# Gauge independence of one-photon exchange in a local potential

Two bound electrons interact by exchanging a photon, and the operator for this exchange depends on the gauge chosen for the electromagnetic potentials. The Feynman-gauge and Coulomb-gauge operators nevertheless have the same matrix element if the orbitals solve the Dirac equation in one local potential and the electron pair conserves its energy.

## Conventions and statement

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light $c$ is 137.036. Each orbital is a four-component spinor that obeys

$$h\psi_a=\varepsilon_a\psi_a,\qquad h=-ic\,\boldsymbol\alpha\cdot\nabla+\beta c^2+V(\mathbf r).\tag{1}$$

Here $\boldsymbol\alpha$ and $\beta$ are the Hermitian Dirac matrices in the standard representation, and $\varepsilon_a$ includes the rest energy. The potential $V$ is real and **local**: it multiplies the orbital by a number at each point. We take bound orbitals that decay exponentially and grow no faster than $r^{\gamma-1}$, with $\gamma>0$, toward the nucleus.

Electron 1 goes from orbital $a'$ to $a$, and electron 2 from $b'$ to $b$. We write $\langle O\rangle=\langle ab|O|a'b'\rangle$ and define the energy transfers

$$\Delta_1=\varepsilon_a-\varepsilon_{a'},\qquad \Delta_2=\varepsilon_b-\varepsilon_{b'}.$$

The element is **on shell** when one electron gains what the other loses, $\Delta_1=-\Delta_2$, and the photon wave number is $k=|\Delta_1|/c$. Then

$$\Delta_1\Delta_2=-c^2k^2.\tag{2}$$

We take the two operators from quantum electrodynamics, in the cosine form that gives level shifts. With $r_{12}=|\mathbf r_1-\mathbf r_2|$, the Feynman-gauge operator is

$$I_F=(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)\frac{\cos kr_{12}}{r_{12}}.\tag{3}$$

The cosine expresses retardation, the finite travel time of the photon. The Coulomb-gauge operator is $I_C=1/r_{12}+B$, an instantaneous repulsion plus the frequency-dependent Breit interaction

$$B=-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\frac{\cos kr_{12}}{r_{12}}+(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,g,\qquad g=\frac{\cos kr_{12}-1}{k^2r_{12}}.\tag{4}$$

The gradients act on $g$ and not on the orbitals. At $k=0$, $g$ means its limit $-r_{12}/2$. This is also its leading behaviour at small $r_{12}$, so its second derivatives have an integrable $1/r_{12}$ singularity.

The statement to be proved is that, on shell,

$$\langle I_F\rangle=\langle I_C\rangle.\tag{5}$$

## Route 1: commutators in position space

This route writes the difference of the operators in terms of the Hamiltonian, whose action on the orbitals is known.

**Step 1: subtract.** The terms in $\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2$ cancel between (3) and (4). Since $(1-\cos kr_{12})/r_{12}=-k^2g$,

$$I_C-I_F=-k^2g+(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,g.\tag{6}$$

**Step 2: turn a gradient into a commutator.** Let $f(\mathbf r)$ be a scalar function and $[h,f]=hf-fh$. The mass term commutes with $f$, and so does $V$, because two multiplications can be done in either order. The product rule applied to the kinetic term leaves

$$[h,f]=-ic\,\boldsymbol\alpha\cdot\nabla f.\tag{7}$$

**Step 3: do this for both electrons.** For electron 2, (7) gives $[h_2,g]=-ic\,\boldsymbol\alpha_2\cdot\nabla_2g$. The matrices of electron 2 commute with those of electron 1, so (7) applies again with $h_1$:

$$[h_1,[h_2,g]]=-c^2(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)\,g.$$

Equation (6) becomes the operator identity

$$I_C-I_F=-k^2g-\frac{1}{c^2}[h_1,[h_2,g]].\tag{8}$$

**Step 4: take the matrix element.** In a commutator, $h_i$ acts once on the orbital to its right and, after an integration by parts, once on the orbital to its left. The surface term at infinity vanishes by exponential decay. On a small sphere of radius $r$ around the nucleus it is at most of order $r^{2\gamma}$, and vanishes as the sphere shrinks. Each action therefore returns an eigenvalue:

$$\langle[h_i,O]\rangle=\Delta_i\langle O\rangle,\qquad i=1,2.$$

Using this twice in (8) gives

$$\langle I_C\rangle-\langle I_F\rangle=-\left(k^2+\frac{\Delta_1\Delta_2}{c^2}\right)\langle g\rangle.\tag{9}$$

On shell the bracket is zero by (2), which proves (5).

## Route 2: charge conservation in Fourier space

This route treats each transition as a distribution of charge and current, and compares the gauges one wave vector at a time. It uses none of (6) to (9).

**Step 1: derive the continuity equation.** Define the transition density and the transition current, the latter divided by $c$:

$$\rho_1=\psi_a^\dagger\psi_{a'},\qquad \mathbf J_1=\psi_a^\dagger\boldsymbol\alpha\,\psi_{a'}.$$

The quantities $\rho_2$ and $\mathbf J_2$ are formed in the same way from $b$ and $b'$. Equation (1) for $a'$ and its adjoint for $a$ read

$$c\,\boldsymbol\alpha\cdot\nabla\psi_{a'}=i(\varepsilon_{a'}-\beta c^2-V)\psi_{a'},\qquad c\,(\nabla\psi_a^\dagger)\cdot\boldsymbol\alpha=-i\psi_a^\dagger(\varepsilon_a-\beta c^2-V).$$

Multiply the first by $\psi_a^\dagger$ from the left and the second by $\psi_{a'}$ from the right, then add. The mass terms and the potential cancel point by point. The same holds for electron 2, so

$$c\,\nabla\cdot\mathbf J_1=-i\Delta_1\rho_1,\qquad c\,\nabla\cdot\mathbf J_2=-i\Delta_2\rho_2.\tag{10}$$

The flux through a small sphere around the nucleus vanishes at least as fast as $r^{2\gamma}$, so there is no point source there.

**Step 2: transform the kernels.** Let $\tilde f(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}f\,d^3r$ and $\int_q=\int d^3q/(2\pi)^3$. By the convolution theorem,

$$\iint f_1(\mathbf r_1)\,u(\mathbf r_1-\mathbf r_2)\,f_2(\mathbf r_2)\,d^3r_1d^3r_2=\int_q\tilde f_1(-\mathbf q)\,\tilde u(\mathbf q)\,\tilde f_2(\mathbf q).$$

From here on, transforms for electron 1 are taken at $-\mathbf q$ and those for electron 2 at $+\mathbf q$.

For $\operatorname{Re}\mu>0$, the transform of $e^{-\mu r}/r$ is

$$\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin qr\,dr=\frac{4\pi}{q^2+\mu^2}.$$

Letting $\mu\to0$ gives the Coulomb kernel. Averaging over $\mu=\eta\pm ik$ and letting $\eta\to0^+$ gives the cosine kernel, with a principal value at $q=k$. Their difference divided by $k^2$ gives $g$:

$$\frac1r\to\frac{4\pi}{q^2},\qquad \frac{\cos kr}{r}\to\frac{4\pi}{q^2-k^2},\qquad g\to\frac{4\pi}{q^2(q^2-k^2)}.$$

**Step 3: split the currents.** With $\hat{\mathbf q}=\mathbf q/q$, each current has a longitudinal component $J^L=\hat{\mathbf q}\cdot\tilde{\mathbf J}$ and a transverse part $\mathbf J^T=\tilde{\mathbf J}-\hat{\mathbf q}J^L$. Equation (3) becomes

$$\langle I_F\rangle=\int_q\frac{4\pi}{q^2-k^2}\left(\tilde\rho_1\tilde\rho_2-J_1^LJ_2^L-\mathbf J_1^T\cdot\mathbf J_2^T\right).\tag{11}$$

In (4), the gradients become $\nabla_1\to i\mathbf q$ and $\nabla_2\to-i\mathbf q$. The term with $g$ thus contributes $+4\pi J_1^LJ_2^L/(q^2-k^2)$, which removes the longitudinal part of the first term of $B$:

$$\langle I_C\rangle=\int_q\left(\frac{4\pi}{q^2}\tilde\rho_1\tilde\rho_2-\frac{4\pi}{q^2-k^2}\mathbf J_1^T\cdot\mathbf J_2^T\right).\tag{12}$$

This form carries over to $k=0$ as a limit. The transverse terms of (11) and (12) are already equal.

**Step 4: eliminate the longitudinal currents.** The transforms of (10), at $-\mathbf q$ and $+\mathbf q$ respectively, are

$$J_1^L=\frac{\Delta_1}{cq}\tilde\rho_1,\qquad J_2^L=-\frac{\Delta_2}{cq}\tilde\rho_2.$$

On shell, (2) gives $J_1^LJ_2^L=(k^2/q^2)\tilde\rho_1\tilde\rho_2$, and therefore

$$\frac{4\pi}{q^2-k^2}\left(\tilde\rho_1\tilde\rho_2-J_1^LJ_2^L\right)=\frac{4\pi}{q^2-k^2}\,\frac{q^2-k^2}{q^2}\,\tilde\rho_1\tilde\rho_2=\frac{4\pi}{q^2}\tilde\rho_1\tilde\rho_2.\tag{13}$$

The integrands of (11) and (12) agree, which proves (5) again. The retarded charge interaction and the longitudinal current together make up the instantaneous Coulomb interaction.

## What each route assumes

Both routes assume the operators (3) and (4), bound eigenfunctions of one real local potential, and the on-shell condition (2). Neither uses spherical symmetry, self-consistency of the potential or an expansion in $1/c$.

**Route 1** assumes that $h$ can be moved onto the left orbital without surface terms, and that $V$ commutes with functions of position. The particular form of $g$ enters in Step 1; the later steps use its differentiability. No Fourier transform or treatment of a pole is needed. Equation (9) also gives the gauge difference off shell.

**Route 2** assumes that the Dirac equation holds point by point, that no current flows into the nucleus, and that the space and wave-vector integrals can be interchanged. Both gauges must use the same principal value. In return it proves equality at each wave vector and identifies the terms that cancel.

### Where a nonlocal potential enters

Dirac–Fock orbitals are eigenfunctions of $H=h+K$. Here $h$ contains the nuclear and Hartree potentials, and the exchange operator is a sum over occupied orbitals $m$:

$$(K\psi)(\mathbf r)=-\sum_m\psi_m(\mathbf r)\int\frac{\psi_m^\dagger(\mathbf r')\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

The commutator $[K,f]$ carries the factor $f(\mathbf r')-f(\mathbf r)$ under the integral, so $K$ does not commute with functions of position.

In Route 1, identity (8) still holds, but the eigenvalues now belong to $H$. Insert $h_i=H_i-K_i$ and use the fact that operators of different electrons commute. On shell, the term with two factors of $H$ cancels $-k^2\langle g\rangle$ and leaves

$$\langle I_C\rangle-\langle I_F\rangle=\frac{1}{c^2}\Big(\Delta_1\langle[K_2,g]\rangle+\Delta_2\langle[K_1,g]\rangle-\langle[K_1,[K_2,g]]\rangle\Big).\tag{14}$$

In Route 2, the same operator adds a source to the continuity equation:

$$c\,\nabla\cdot\mathbf J_1=-i\Delta_1\rho_1+i\left[(K\psi_a)^\dagger\psi_{a'}-\psi_a^\dagger K\psi_{a'}\right].$$

The longitudinal current is then no longer fixed by the density and the energy transfer, and (13) does not follow. Giving the two orbitals different local potentials likewise adds a source, $i(V_a-V_{a'})\rho_1$.

## Example: lithium-like iron

The ion Fe$^{23+}$ has nuclear charge $Z$ = 26, and we take the configuration $1s^22s$. For a point nucleus and electron density $n$, the Kohn–Sham potential with local-density exchange is

$$V(\mathbf r)=-\frac Zr+\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'-\left(\frac{3n(\mathbf r)}{\pi}\right)^{1/3}.$$

For any fixed $n$, it is real, local and common to all orbitals. The first-order interelectronic correction to the sum of orbital energies is

$$E^{(1)}=\sum_{a<b}\big(\langle ab|I|ab\rangle-\langle ab|I|ba\rangle\big)-\sum_a\langle a|V+Z/r|a\rangle.$$

The direct elements have $\Delta_1=\Delta_2=0$, and the exchange elements have $\Delta_1=-\Delta_2$. With $k$ set for each element, all are on shell. The last sum contains no photon operator, so $E^{(1)}$ is the same in both gauges.

### A model with closed-form orbitals

To obtain numbers, we replace the Kohn–Sham potential by the local model $V=-Z_*/r$, with an assumed screened charge $Z_*$ = 25. The values below belong to this model. An $s$ orbital has the form

$$\psi=\frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix}P\,\chi\\-iQ\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi\end{pmatrix},\qquad\int_0^\infty(P^2+Q^2)\,dr=1,$$

where $\chi$ is a two-component spin state and $\boldsymbol\sigma$ are the Pauli matrices. Put $x=Z_*r$, $\gamma=\sqrt{1-Z_*^2/c^2}$, $N=\sqrt{2+2\gamma}$ and $s=2/[N(N-1)]$. The solutions of (1) have $\varepsilon_{1s}=\gamma c^2$, $\varepsilon_{2s}=Nc^2/2$ and

$$(P,Q)_{1s}\propto x^\gamma e^{-x}\left(\sqrt{1+\gamma},\,-\sqrt{1-\gamma}\right),$$

$$(P,Q)_{2s}\propto x^\gamma e^{-x/N}\left(\sqrt{2+N}\,(N-sx),\,-\sqrt{2-N}\,(N+2-sx)\right).$$

The energy transfer is 6427 eV, so $k$ is 1.72 inverse bohr.

Let $X$ be the exchange element $\langle2s\,1s|I|1s\,2s\rangle$ summed over both $1s$ spin states. For $a=2s$ and $a'=1s$,

$$\rho_1=\frac{R\,\chi_a^\dagger\chi_{a'}}{4\pi r^2},\qquad\mathbf J_1=\frac{\chi_a^\dagger\left(-iU\,\hat{\mathbf r}+W\,\hat{\mathbf r}\times\boldsymbol\sigma\right)\chi_{a'}}{4\pi r^2},$$

with

$$R=P_{2s}P_{1s}+Q_{2s}Q_{1s},\quad U=P_{2s}Q_{1s}-Q_{2s}P_{1s},\quad W=P_{2s}Q_{1s}+Q_{2s}P_{1s}.$$

The complex conjugates give $\rho_2$ and $\mathbf J_2$. The $U$ current is a gradient and hence longitudinal. The $W$ current has no divergence and is transverse. Equation (10) reduces to $dU/dr=kR$.

Averaged over both directions, $\cos(kr_{12})/r_{12}$ gives $G_0$, and its product with $\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$ gives $G_1$, where

$$G_l=-k\,j_l(kr_<)\,y_l(kr_>).$$

Here $j_l$ and $y_l$ are the spherical Bessel functions, and $r_<$ and $r_>$ are the smaller and larger radius. The spin sum gives the $W$ term a factor $2\,\hat{\mathbf r}_1\cdot\hat{\mathbf r}_2$. The remaining pieces, including the cross terms of $U$ and $W$, are linear in $\hat{\mathbf r}_1\times\hat{\mathbf r}_2$ and average to zero. With $[F]_G=\iint F(r_1)\,G\,F(r_2)\,dr_1dr_2$, the two gauges give

$$X_F=[R]_{G_0}-[U]_{G_1}-2[W]_{G_1},\qquad X_C=[R]_{1/r_>}-2[W]_{G_1}.$$

| Contribution to $X$ | Feynman gauge (eV) | Coulomb gauge (eV) |
|---|---|---|
| Charge | 15.5089 | 15.4334 |
| Longitudinal current | -0.0755 | 0 |
| Transverse current | -0.5686 | -0.5686 |
| Sum | 14.8648 | 14.8648 |

Retardation raises the Feynman-gauge charge term by 0.0755 eV, and the longitudinal current removes the same amount, as (13) requires. The division of $X$ into charge and current parts depends on the gauge, while their sum is the same in both.

The cancellation in (13) holds at each wave number, and the plot shows its three terms as contributions to $X$ per unit $q$, integrated over directions, for $Z_*$ = 25 and $q$ above $k$ = 1.72 inverse bohr. Both Feynman-gauge terms grow toward the pole at $q=k$, but the charge curve minus the longitudinal curve, drawn with its sign reversed, is everywhere the Coulomb-gauge curve, which has no pole. Most of $X$ comes from $q\gg k$, where the longitudinal term is smaller than the charge term by the factor $k^2/q^2$ and the two charge curves nearly coincide.

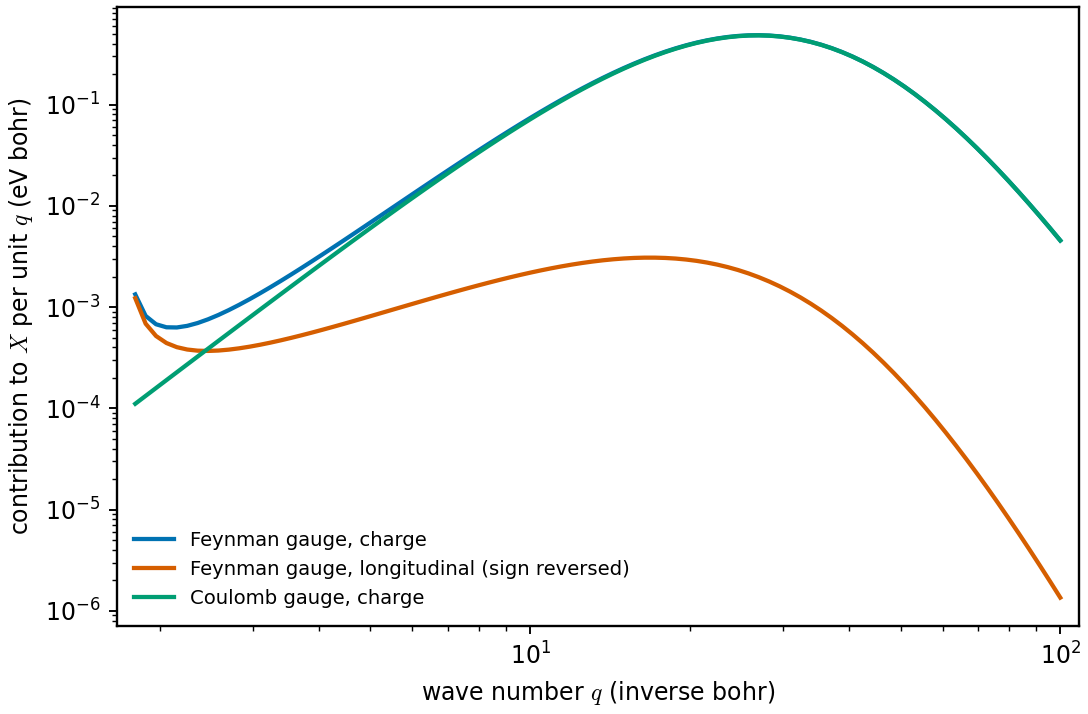

